# Does the fastest decay stay at midgap if the two bands in the Franz formula are not symmetric?

I am estimating tunnelling through SiO₂, taking a gap $E_g=E_c-E_v$ of 9 eV. For a state of energy $E$ in the gap, with amplitude proportional to $e^{-\kappa z}$, I use the Franz two-band formula

$$\kappa^2=\frac{2m\,(E-E_v)(E_c-E)}{\hbar^2E_g}.\tag{1}$$

It has one mass $m$ for both band edges and puts the fastest decay at midgap, with $\kappa_{\max}=\sqrt{mE_g/2}/\hbar$. Where does the derivation assume that the bands are symmetric? What is the first correction if I drop that assumption, and does it matter for a gap this wide?

---

## Answer

The symmetry enters when the free-electron term $\hbar^2k^2/2m_0$ is deleted from the two-band Hamiltonian, $m_0$ being the free-electron mass. Restoring it moves the fastest decay below midgap. If you use the conduction-edge mass $m_c$ in (1), the first correction multiplies $\kappa$ by $1+(m_c/m_0)(E_c-E)/E_g$.

### Where the symmetry enters

Take one electron in a periodic potential, without spin-orbit coupling, and let its wave vector $k$ point along $z$, normal to the oxide layer. The periodic part of the Bloch function is an eigenfunction of

$$H(k)=H(0)+\frac{\hbar k\,p_z}{m_0}+\frac{\hbar^2k^2}{2m_0}.$$

Keep two nondegenerate states of opposite parity at $k=0$, with energies $E_c$ and $E_v$, and omit all other bands. Parity makes the diagonal elements of $p_z$ vanish. Choose the phases so that the off-diagonal element is real, and call it $m_0v$. Then

$$H(k)=\begin{pmatrix}E_c&\hbar vk\\ \hbar vk&E_v\end{pmatrix}+\frac{\hbar^2k^2}{2m_0}\begin{pmatrix}1&0\\0&1\end{pmatrix}.\tag{2}$$

With the midgap energy $E_m=(E_c+E_v)/2$, the bands are

$$E_\pm(k)=E_m+\frac{\hbar^2k^2}{2m_0}\pm\sqrt{\frac{E_g^2}{4}+\hbar^2v^2k^2}.\tag{3}$$

**Deleting the second matrix in (2) is the assumption.** Without it the two bands are mirror images about $E_m$, and expanding the square root gives both the edge mass

$$m=\frac{E_g}{2v^2}.$$

Setting $k=i\kappa$ in the secular equation then gives $(E-E_v)(E_c-E)=\hbar^2v^2\kappa^2$, which is (1). The product on the left peaks at $E_m$ with the value $E_g^2/4$, so the largest decay constant is

$$\kappa_0=\frac{\sqrt{mE_g/2}}{\hbar}.$$

If the term is kept, the expansion of (3) gives different electron and hole masses:

$$\frac1{m_c}=\frac1m+\frac1{m_0},\qquad \frac1{m_v}=\frac1m-\frac1{m_0}.\tag{4}$$

Now $m$ is the harmonic mean of the two, and the asymmetry is measured by

$$\eta=\frac{m}{m_0}=\frac{m_v-m_c}{m_v+m_c}.$$

I require $\eta<1$, so that the valence band has a maximum at $k=0$.

### The decay constant with unequal masses

Introduce the scaled energy $x=2(E-E_m)/E_g$, which runs from $-1$ to $1$ across the gap, and the scaled decay constant $y=\kappa/\kappa_0$. Since $\hbar v\kappa_0=E_g/2$ and $\hbar^2\kappa_0^2/2m_0=\eta E_g/4$, the secular equation of (2) at $k=i\kappa$ becomes

$$\left(x+\frac{\eta}{2}y^2\right)^2+y^2=1.\tag{5}$$

For $\eta=0$ and $y\ge0$ this is a semicircle, the Franz curve. For $\eta>0$ each point of the semicircle slides toward lower energy by $\eta y^2/2$ at unchanged height. The maximum is therefore still $y=1$, but it lies at $x=-\eta/2$:

$$\kappa_{\max}=\kappa_0,\qquad E_{\max}=E_m-\frac{\eta E_g}{4}.\tag{6}$$

So your expression for $\kappa_{\max}$ survives, provided that $m$ is the harmonic mean of the edge masses. The position of the maximum moves toward the band with the heavier mass.

Equation (5) is a quadratic in $y^2$. The product of its roots, $4(x^2-1)/\eta^2$, is negative inside the gap, so one root is positive and one negative. The negative root describes a real wave vector that diverges as $\eta\to0$. I discard it, taking as a premise that the oxide has no propagating states in its gap. The positive root vanishes at both band edges:

$$y^2=\frac{2(1-x^2)}{1+\eta x+\sqrt{1+2\eta x+\eta^2}}.\tag{7}$$

### The first correction

Expanding (7) at fixed $m$ gives

$$y=\sqrt{1-x^2}\,\left[1-\frac{\eta x}{2}+O(\eta^2)\right].$$

Relative to (1) with the mean mass, the decay is slower in the upper half of the gap and faster in the lower half, to this order.

For electron tunnelling, let us instead compare two curves that agree at the conduction edge. Write $\kappa_F$ for (1) evaluated with $m_c$, and define

$$\phi=E_c-E,\qquad s=\frac{\phi}{E_g},\qquad \mu=\frac{m_c}{m_0}.$$

Here $\phi$ is the barrier height seen by the electron, and

$$\kappa_F=\frac{\sqrt{2m_c\,\phi\,(1-s)}}{\hbar}.$$

Equation (4) gives $m=m_c/(1-\mu)$ and $\eta=\mu/(1-\mu)$, so the condition $\eta<1$ reads $\mu<1/2$. Substituting these and $x=1-2s$ into (7) yields

$$\frac{\kappa}{\kappa_F}=\left[\frac{2}{1-2\mu s+\sqrt{1-4\mu(1-\mu)s}}\right]^{1/2}.\tag{8}$$

The denominator equals 2 at $s=0$ and falls as $s$ grows. Thus $\kappa_F$ underestimates the decay constant of this model throughout the gap, by a factor that increases with depth below $E_c$. At the valence edge the factor tends to $(1-2\mu)^{-1/2}=\sqrt{m_v/m_c}$, which replaces the electron mass by the hole mass.

Half the denominator expands as $1-2\mu s+\mu^2s(1-s)+O(\mu^3)$. Raising this to the power $-1/2$ gives

$$\boxed{\;\frac{\kappa}{\kappa_F}=1+\mu s+\frac{\mu^2}{2}\,s\,(4s-1)+O(\mu^3)\;}\tag{9}$$

The first correction is the term $\mu s=(m_c/m_0)(\phi/E_g)$. The gap enters the ratio through $s$ alone. At fixed $m_c$, a wider gap therefore reduces the relative correction for a given barrier height, but leaves it unchanged at midgap.

### Its size for your gap

Take your gap of 9 eV and an assumed conduction-edge mass $m_c$ of 0.4 $m_0$. The numbers below belong to this two-band model of the oxide and are not measured properties of SiO₂.

Equation (4) gives a mean mass of 0.667 $m_0$ and a hole mass of 2 $m_0$, so $\eta$ is 0.667. By (6), the fastest decay lies 1.50 eV below midgap. Its decay constant is 6.27 nm⁻¹, against the 4.86 nm⁻¹ that (1) gives at midgap with $m_c$.

| $\phi$ (eV) | $\kappa_F$ (nm⁻¹) | $\kappa$ from (8) (nm⁻¹) | First correction $\mu s$ (%) | Full correction $\kappa/\kappa_F-1$ (%) |
|---|---|---|---|---|
| 1.0 | 3.05 | 3.17 | 4.4 | 3.8 |
| 3.0 | 4.58 | 5.19 | 13.3 | 13.3 |
| 4.5 (midgap) | 4.86 | 5.98 | 20.0 | 23.0 |
| 6.0 (maximum) | 4.58 | 6.27 | 26.7 | 36.9 |
| 8.0 | 3.05 | 5.27 | 35.6 | 72.5 |

The close agreement of the last two columns in the second row involves a cancellation: the second-order term of (9) is 0.89 % there, and the higher orders remove most of it. In the last row the first correction supplies about half of the full one, so that energy calls for (8).

The full decay constant leans toward the valence edge and peaks at $\phi$ = 6.0 eV, whereas the Franz formula peaks at midgap, too low with $m_c$ and at the right height with the mean mass $m$. The plot shows $\kappa$ against $\phi$ across the whole gap, with $E_g$ = 9 eV and $m_c$ = 0.4 $m_0$ held fixed. The first correction, $\kappa_F(1+\mu s)$, follows (8) closely from the conduction edge to about midgap and falls short at greater depths.

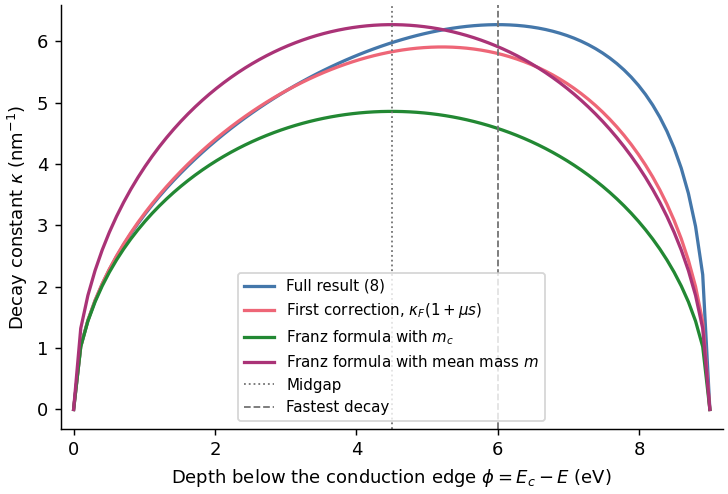

Now let an electron tunnel from the conduction edge of a semiconductor, with an assumed conduction-band offset of 3 eV, through a flat-band oxide layer of assumed thickness $d$ of 2 nm. The probability density of the evanescent wave falls across the layer by $e^{-2\kappa d}$. The exponent $2\kappa d$ is 18.3 from the symmetric formula and 20.8 from (8). To first order its increase is

$$\Delta(2\kappa d)=2\kappa_Fd\,\frac{m_c}{m_0}\,\frac{\phi}{E_g},\tag{10}$$

which evaluates to 2.4. A small relative error in $e^{-2\kappa d}$ requires this whole product to be small compared with 1, and here it exceeds 1. In this model a correction of 13 % in $\kappa$ means that the symmetric formula overestimates the tunnelling factor $e^{-2\kappa d}$ by a factor of 11.